\textbf{Student.} A C--H--F--O exhaust gas has 40 species at 1000 K, plus 1 assumed solid, graphite. You want a Newton step from 6 equations. Where did the other unknowns go?

\textbf{Lecturer.} They are explicit. Fix $T$ and $P$. Take $M$ ideal-gas species with amounts $n_j>0$, $n=\sum_j n_j$, $x_j=n_j/n$, and $S$ pure solids with amounts $m_s$; $C$ elements are balanced. Divide all chemical potentials by $RT$, so that $\mu_j=\mu_j^\circ/RT+\ln x_j+\ln(P/P^\circ)$ with $P^\circ=1$ bar. With $u=\Delta n/n$, linearisation gives $\Delta\mu_j=\Delta n_j/n_j-u$. Stationarity requires $\mu_j+\Delta\mu_j=\sum_i a_{ij}\pi_i$, where $a_{ij}$ counts atoms and $\pi_i$ is the new element potential over $RT$. Hence
\begin{equation}
\frac{\Delta n_j}{n_j}=u+\sum_i a_{ij}\pi_i-\mu_j .
\label{gas}
\end{equation}

\textbf{Student.} You still need $\pi_i$ and $u$.

\textbf{Lecturer.} Insert \eqref{gas} into the balances and into $\sum_j\Delta n_j=\Delta n$. Let $B_{is}$ count atoms in the solids, $\gamma_s$ be their potentials over $RT$, $w_s=\Delta m_s/n$, $\beta_i=\sum_j a_{ij}x_j$, and $r_k$ be the missing amount of element $k$ divided by $n$. Then
\begin{align}
\sum_i H_{ki}\pi_i+\sum_s B_{ks}w_s+\beta_k u&=r_k+\sum_j a_{kj}x_j\mu_j,\nonumber\\
\sum_i B_{is}\pi_i&=\gamma_s,\label{red}\\
\sum_i\beta_i\pi_i&=\sum_j x_j\mu_j,\nonumber
\end{align}
with $H_{ki}=\sum_j a_{kj}a_{ij}x_j$. These are $C+S+1$ equations for $\pi_i$, $w_s$ and $u$.

\textbf{Student.} Does the size of the system matter?

\textbf{Lecturer.} No. Every quantity in \eqref{red} is dimensionless. Multiply all amounts and element totals by $\lambda$: $\pi_i$, $u$ and $w_s$ stay fixed, while $\Delta n_j$ and $\Delta m_s$ scale as $\lambda$. The solid amounts enter through $r_k$ alone.

\textbf{Student.} Then I'll add ten solids.

\textbf{Lecturer.} The matrix forbids it. Set the right-hand sides to zero and multiply the first line by $\pi_k$, summing over $k$. The other lines leave $\sum_j x_j(\sum_i a_{ij}\pi_i)^2=0$. If the element balances are independent over all species, $\pi=0$. Then $Bw+\beta u=0$, which gives $w=u=0$ if the solid columns and $\beta$ are independent. These two conditions make the step unique. The second requires $S+1\le C$, so the order runs from $C+1$ without solids to $2C$ at the limit. Here that limit is 8.

\textbf{Student.} Is the reduction worth it?

\textbf{Lecturer.} Count multiplications and divisions in dense elimination of a matrix of order $k$, ignoring zeros and symmetry:
\begin{equation}
E(k)=\sum_{i=1}^{k-1}i(i+1)=\frac{k^3-k}{3}.
\end{equation}
Building $H$ and $\beta$ costs $c=C(C+3)/2$ multiplications per gas species: $C$ for $x_ja_{ij}$, then $C(C+1)/2$ for the symmetric products. The quadratic and linear parts of $c$ cross at $C=3$. The reduced cost is
\begin{equation}
W=E_r\left(1+\frac{M}{M_*}\right)=cM\left(1+\frac{M_*}{M}\right),\qquad M_*=\frac{E_r}{c},
\end{equation}
where $E_r=E(C+S+1)$. Each bracket shows the correction to one regime. Here $M_*=$ 5.0, so building dominates: $W=$ 630. Elimination of the unreduced matrix, of order $M+S+C=$ 45, costs 30360.

\textbf{Student.} A cheap step can still be a bad one.

\textbf{Lecturer.} Test a trace species, with everything else at equilibrium. Let its potential exceed the equilibrium value by $\delta$, and put $d=\delta/RT=\ln(n_j/n_j^{\rm eq})$. At fixed $d$ its terms in \eqref{red} vanish with $x_j$, so $u\to0$ and $\pi$ keeps its equilibrium value. Equation \eqref{gas} gives
\begin{equation}
\frac{n_j^{\rm new}}{n_j^{\rm eq}}=e^{d}(1-d)=1-\frac{d^2}{2}+O(d^3).
\end{equation}
For small $|d|$ the error is quadratic. For $d>1$ the new amount is negative. For large negative $d$ the amount grows by $1+|d|$ where $e^{|d|}$ is needed.

\textbf{Student.} And at 1000 K?

\textbf{Lecturer.} The crossover $d=1$ is $\delta=RT=$ 8.31 kJ/mol. An assumed excess of 20 kJ/mol multiplies the amount by −1.41. At fixed $\delta$, the crossover temperature is $\delta/R=$ 2405 K. Apply the correction to $\ln n_j$ instead: the factor is $e^{-d}$, and this trace species lands on equilibrium in one step.

\textbf{Student.} You haven't touched pressure.

\textbf{Lecturer.} Take a model gas, $\mathrm{X_2\rightleftharpoons2X}$, with $C=1$, $S=0$ and dissociated fraction $\alpha$. Its equilibrium constant $K$ gives $\kappa=KP^\circ/P=4\alpha^2/(1-\alpha^2)$. From equilibrium, change $P$ to $qP$ and set $L=\ln q$. Both potentials rise by $L$. Equations \eqref{red} give $\Delta\pi=L(1+\alpha)/2$ and $u=-L\alpha(1-\alpha)/2$, so
\begin{equation}
\frac{\Delta n_{\rm X}}{n_{\rm X}}=-\frac{L(1-\alpha^2)}{2}=-\frac{2L}{4+\kappa}.
\end{equation}
At high pressure, $\kappa\ll4$, this is $-(L/2)(1-\kappa/4)$. At low pressure, $\kappa\gg4$, it is $-(2L/\kappa)(1-4/\kappa)$. The crossover is $P_*=KP^\circ/4$.

\textbf{Student.} Numbers, please.

\textbf{Lecturer.} Assume $K=$ 0.02 and $P=$ 1000 Pa. Then $P_*=$ 500 Pa. On doubling the pressure, the step lowers $n_{\rm X}$ by 23.1\%; the new equilibrium requires 22.5\%.

\textbf{Student.} And a large pressure jump?

\textbf{Lecturer.} The linear step makes $n_{\rm X}$ negative once $L>(4+\kappa)/2$, here at $q=$ 20.1. The update of $\ln n_{\rm X}$ keeps it positive for every $q$.

The plot below compares both updates with the new equilibrium as $q$ varies, for fixed $K=$ 0.02 and a starting pressure of 1000 Pa. All three curves leave $q=1$ together. For larger $q$ the linear step falls below the equilibrium curve and then through zero, while the logarithmic update stays positive but lies above equilibrium.

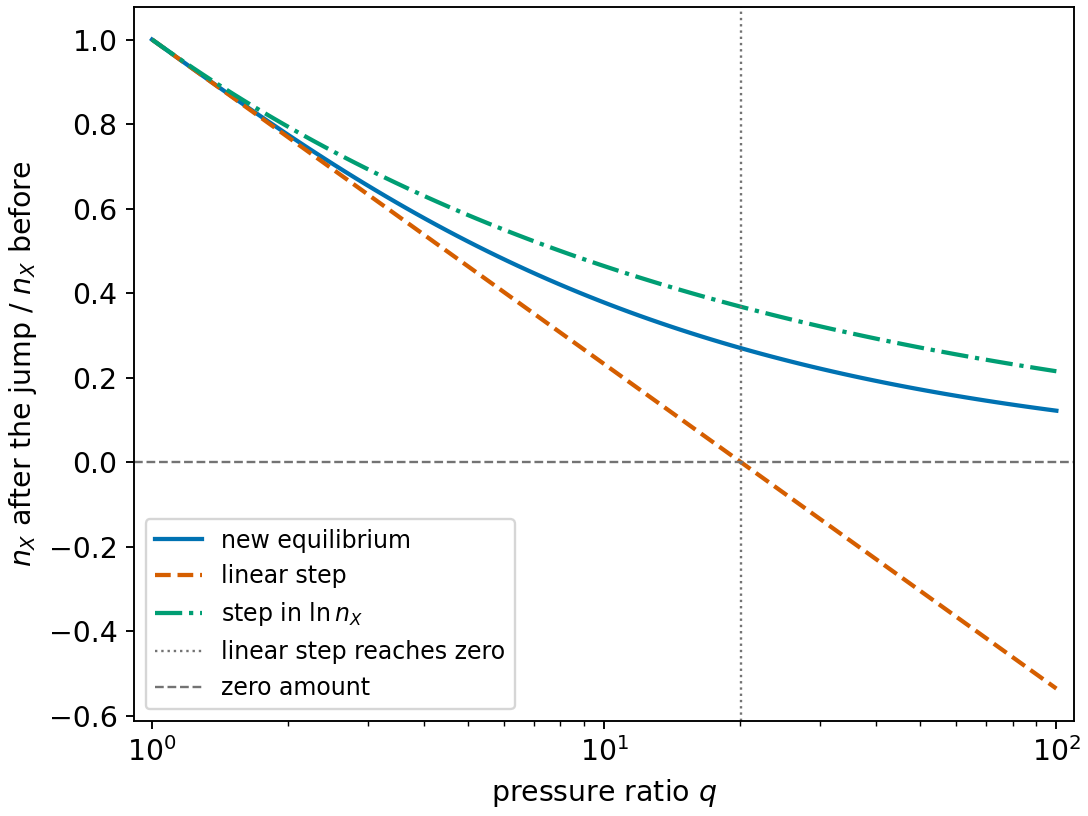

